# How does a boron-diffused cantilever respond to process changes?

A silicon cantilever of thickness $h$ = 50 µm and length $L$ = 1000 µm carries a deep boron diffusion in one face. How does its curvature change with dose, drive-in time, thickness and clustering?

## Curvature from the profile

Let $x$ be the depth below the doped face and $C(x)$ the substitutional concentration. Assume a stress-free strain $\beta C$, with model value $\beta$ = -5 × 10⁻²⁴ cm³ (contraction). Treat the cantilever as a thin, free, linearly elastic plate with small slopes and uniform biaxial modulus $M$. The clamp fixes only position and slope.

Plane sections stay plane, so the in-plane stress is

$$\sigma(x)=M\left[\varepsilon_0+\kappa\,(x-h/2)-\beta C(x)\right],$$

where $\varepsilon_0$ is the midplane strain and positive curvature $\kappa$ makes the doped face concave. Define the substitutional dose and its mean depth:

$$Q=\int_0^h C\,dx,\qquad x_m=\frac1Q\int_0^h xC\,dx.$$

Zero net force gives $\varepsilon_0=\beta Q/h$. Zero moment about the midplane gives $\kappa h^3/12=\beta Q\,(x_m-h/2)$, so

$$\kappa=-\frac{6\beta Q}{h^2}\left(1-\frac{2x_m}{h}\right).$$

The modulus cancels, and the profile enters through $Q$ and $x_m$ alone. For $\beta<0$ and $x_m<h/2$, the tip moves toward the doped side by $\delta=\kappa L^2/2$.

## Baseline

Drive in a thin surface dose for a time $t$, with constant diffusivity $D$ and no surface loss. For $a=2\sqrt{Dt}\ll h$,

$$C=C_0e^{-x^2/a^2},\qquad C_0=\frac{2Q}{a\sqrt\pi},\qquad x_m=\frac{a}{\sqrt\pi}.$$

Take $Q$ = 5 × 10¹⁶ cm⁻² and $a$ = 4 µm, all substitutional, so $C_0$ = 1.41 × 10²⁰ cm⁻³.

## Predictions

Each atom bends the plate in proportion to its lever arm $h/2-x$.

1. **Double the dose at fixed shape.** The lever arms are unchanged, so $\kappa$ doubles.

2. **Quadruple the drive-in time.** The mean depth doubles and the mean lever arm shortens. Curvature falls by the fraction $2x_m/(h-2x_m)$, about a tenth.

3. **Halve the thickness from the back.** The prefactor quadruples, but $x_m/h$ doubles as in case 2. Curvature rises by a factor about a tenth short of four.

4. **Let boron cluster.** Assume that boron above a limit $C_s$ = 10²⁰ cm⁻³ forms strain-free clusters in place. The atoms lost lie near the surface and have the longest lever arms, so $\kappa$ falls by a larger fraction than $Q$.

## Calculation

In case 4 the substitutional profile is flat down to $x_c=a\sqrt{\ln(C_0/C_s)}$ = 2.35 µm and Gaussian beyond. Integration gives

$$Q'=C_sx_c+Q\,\mathrm{erfc}(x_c/a),\qquad x_m'=\frac{C_s\,(x_c^2+a^2)}{2Q'}.$$

The model results are:

| Case | $x_m$ (µm) | $\kappa$ (m⁻¹) | $\delta$ (µm) | Change in $\kappa$ (%) |
|---|---|---|---|---|
| Baseline | 2.26 | 5.46 | 2.73 | 0 |
| 1. Double dose | 2.26 | 10.9 | 5.46 | +100 |
| 2. Longer drive-in | 4.51 | 4.92 | 2.46 | -9.9 |
| 3. Half thickness | 2.26 | 19.7 | 9.83 | +260 |
| 4. Clustering | 2.45 | 4.74 | 2.37 | -13.2 |

Clustering removes 12.4% of the substitutional dose and 13.2% of the curvature, as predicted.

Does a longer drive-in still flatten the cantilever when boron clusters? The plot shows $\kappa$ against $a$ at fixed $Q$ = 5 × 10¹⁶ cm⁻² and $h$ = 50 µm: with all boron substitutional, the curvature falls linearly as the mean lever arm shortens. With clustering above $C_s$ = 10²⁰ cm⁻³, it first rises, because spreading the profile leaves less boron in clusters, and then joins the falling line at $a$ = 5.64 µm, where $C_0$ has dropped to $C_s$.

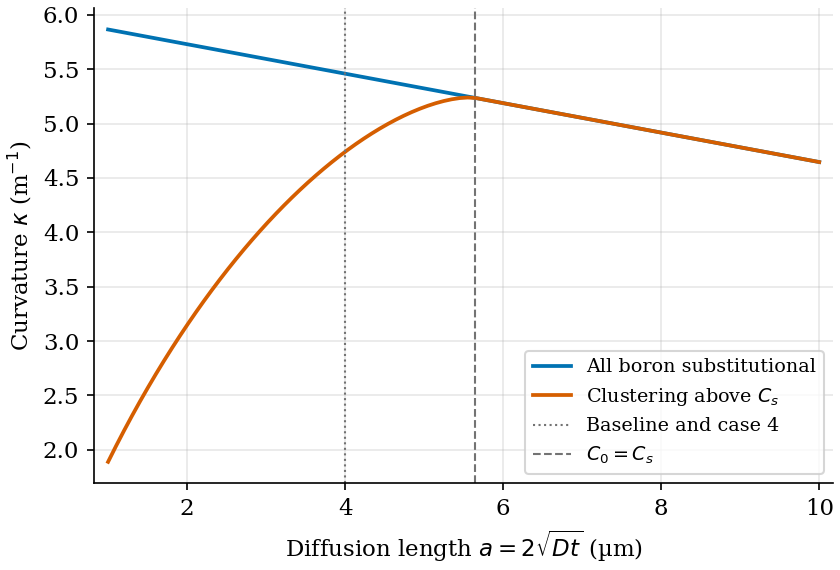

Cases 2 and 4 both flatten the cantilever, although only case 4 loses substitutional boron. With $\beta$ and $h$ known, a curvature reading fixes the product $Q\,(h-2x_m)$. Extracting the substitutional dose therefore requires the mean depth as well.